# Which transverse quantity survives the step into the oxide?

**Student.** The Fowler–Nordheim law for a cold emitter and a triangular oxide barrier reads

$$J=AF^2e^{-B/F},\qquad A=\frac{q^3m_0}{8\pi h\,m_{ox}\phi},\qquad B=\frac{4\sqrt{2m_{ox}}\,\phi^{3/2}}{3q\hbar}.$$

Which assumption puts the ratio $m_0/m_{ox}$ into $A$?

**Lecturer.** The assumption that an electron keeps its transverse energy when it enters the oxide. First the conventions: $q>0$ is the elementary charge, $F$ and $J$ are magnitudes, and $\phi$ is the barrier energy above the Fermi level. The emitter has a parabolic band of mass $m_0$, filled from its bottom at energy zero up to $E_F$. An electron there has total energy $E$, transverse wavevector $k$ and transverse energy $E_t=\hbar^2k^2/2m_0$. The oxide band edge is $U(x)=E_F+\phi-qFx$, its mass $m_{ox}$ is isotropic, and I take the WKB transmission with unit prefactor.

**Student.** Energy is conserved. Why shouldn't the transverse part be conserved too?

**Lecturer.** Energy conservation fixes the total $E$. A flat, uniform interface has translational symmetry along its plane, and that conserves $k$. The same $k$ costs $\hbar^2k^2/2m_{ox}=(m_0/m_{ox})E_t$ in the oxide. The decay constant $\kappa$ therefore obeys

$$\frac{\hbar^2\kappa^2}{2m_{ox}}=U(x)-E+gE_t,\qquad g=\frac{m_0}{m_{ox}}.$$

The law above sets $g=1$ at this line, while it keeps the two masses different everywhere else. That is where the assumption enters.

**Student.** Then keep $g$ free and show me that $g=1$ really gives the law.

**Lecturer.** The barrier height seen by one electron is $H=\phi+u+gE_t$, with $u=E_F-E$. In a thick oxide the path ends at $x=H/qF$, so

$$-\ln T=\frac{2}{\hbar}\int_0^{H/qF}\!\sqrt{2m_{ox}(H-qFx)}\,dx=\frac{4\sqrt{2m_{ox}}\,H^{3/2}}{3\hbar qF}.$$

To first order in $H-\phi$ this becomes

$$-\ln T=\frac BF+\frac{u+gE_t}{d},\qquad d=\frac{\hbar qF}{2\sqrt{2m_{ox}\phi}}.$$

Now count the states, with two spins. At fixed $k$ the normal velocity gives $v_x\,dk_x=dE/\hbar$, and $d^2k$ becomes $2\pi m_0\,dE_t/\hbar^2$ after the angle is integrated. With a band deep enough to extend both limits to infinity,

$$J_g=\frac{qm_0}{2\pi^2\hbar^3}\,e^{-B/F}\int_0^\infty\!du\int_0^\infty\!dE_t\,e^{-(u+gE_t)/d}=\frac{qm_0d^2}{2\pi^2\hbar^3g}\,e^{-B/F}.$$

Inserting $d$ gives $J_g=(A/g)F^2e^{-B/F}$. For $g=1$ that is the law you quoted.

**Student.** So what is the first correction when $g$ moves away from 1?

**Lecturer.** Expand $e^{-(g-1)E_t/d}$ to first order. The average of $E_t$ over the current at $g=1$ is $d$, so

$$\frac{J_g}{J_1}=1-(g-1)+\dots$$

The double integral also gives the ratio in closed form, for any $g>0$:

$$\frac{J_g}{J_1}=\frac1g=\frac{m_{ox}}{m_0},\qquad J=\frac{q^3F^2}{8\pi h\phi}\,e^{-B/F}.$$

The emitter mass has dropped out of the current.

**Student.** That looks suspicious. A heavier emitter band has more transverse states per energy, so it should deliver more current.

**Lecturer.** It has more states per unit of $E_t$, but the barrier selects by $k$. The weight $e^{-\hbar^2k^2/(2m_{ox}d)}$ covers $m_{ox}d/(2\pi\hbar^2)$ states per area and spin, and $m_0$ does not occur in that number. A larger $m_0$ packs the same patch of $k$ into a smaller range of $E_t$.

**Student.** You linearised the exponent. Perhaps the factor $1/g$ comes from that.

**Lecturer.** It doesn't. The full transmission depends on $u$ and $E_t$ through $u+gE_t$ alone. Substitute $E_t=y/g$: the integral turns into the one for $g=1$, with a factor $1/g$ in front. The ratio needs the deep band, not the linear exponent.

**Student.** Then put in numbers for a TiN gate on thick Al2O3, and don't extend the band to infinity.

**Lecturer.** I use a model of such a stack, so the results belong to the model. Its parameters are:

| Quantity | Value | Status |
|---|---|---|
| Barrier $\phi$ | 3 eV | assumed |
| Emitter mass $m_0$ | free-electron mass | assumed |
| Ratio $m_{ox}/m_0$ | 0.25 | assumed |
| Emitter Fermi energy $E_F$ | 5 eV | assumed |
| Oxide field $F$ | 0.8 V/nm | given |
| Oxide thickness | 30 nm | given |

The largest $H$ in the filled band is $\phi+gE_F$, reached at $E=E_t=E_F$. Its path ends at 28.8 nm, inside the oxide, so the barrier is triangular for every electron counted. The energy scale $d$ is 0.0902 eV, and $E_F/d$ is 55.5.

Integrating the unexpanded transmission over the finite range $0\le E_t\le E\le E_F$ gives $J_g/J_1=$ 0.2500. The deep-band formula gives 0.2500.

**Student.** And the first-order term by itself?

**Lecturer.** Here $g-1$ is 3, so $1-(g-1)$ is negative and cannot be a current ratio. In this model you need the closed factor $1/g$ from the integral. The closed formulas give:

| Transverse premise | $J$ in A/cm² |
|---|---|
| $E_t$ kept, $g=1$ | 0.0305 |
| $k$ kept, $g=m_0/m_{ox}$ | 0.00763 |

**Student.** A small rise in field would make up for that. Why should I care?

**Lecturer.** The field would have to rise by 6.07 percent to restore the first current. But look at what happens when you extract parameters. Plot $\ln(J/F^2)$ against $1/F$. The slope $-B$ is the same for both premises, while the intercept moves by $\ln(m_{ox}/m_0)$.

Two parallel straight lines appear when the closed formulas for the two premises are plotted this way, with $\phi$ fixed at 3 eV and $m_{ox}/m_0$ at 0.25. The line for conserved $k$ lies lower by 1.39 at every field, including the given 0.8 V/nm marked by the vertical line.

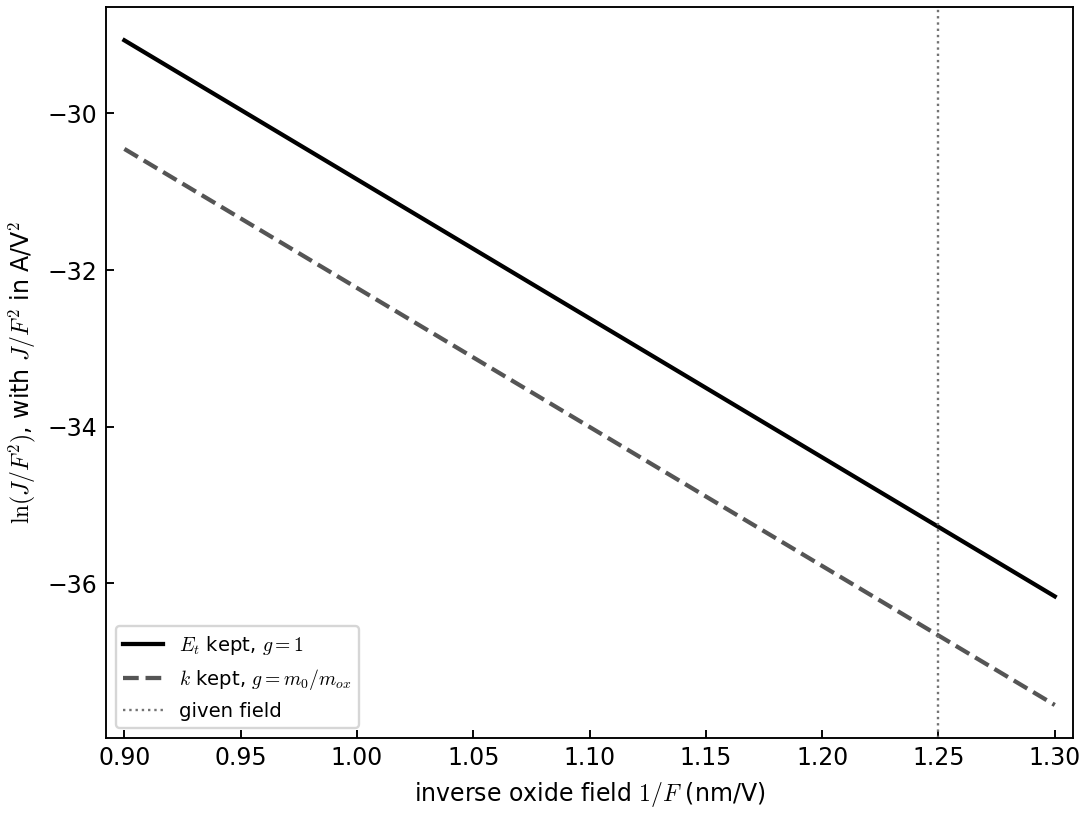

Suppose the current follows the law with conserved $k$, and you fit it with the original $A$ and $B$, taking $m_0$ as known. Matching intercept and slope requires

$$m_{fit}\,\phi_{fit}=m_0\phi,\qquad \sqrt{m_{fit}}\,\phi_{fit}^{3/2}=\sqrt{m_{ox}}\,\phi^{3/2}.$$

Dividing the second equation by the square root of the first leaves $\phi_{fit}$:

$$\phi_{fit}=\phi\sqrt{\frac{m_{ox}}{m_0}},\qquad m_{fit}=m_0\sqrt{\frac{m_0}{m_{ox}}}.$$

In the model, the fit returns a barrier of 1.50 eV instead of 3 eV, and an oxide mass of 2 $m_0$ instead of 0.25 $m_0$. The fitted line is perfect, and both parameters are wrong.

**Student.** So a straight plot can't tell me which premise holds.

**Lecturer.** Right: both premises give a straight line. An independent value of $\phi$ decides between them, because with conserved $k$ the intercept is $\ln[q^3/(8\pi h\phi)]$ and contains no mass. The slope then yields $m_{ox}$.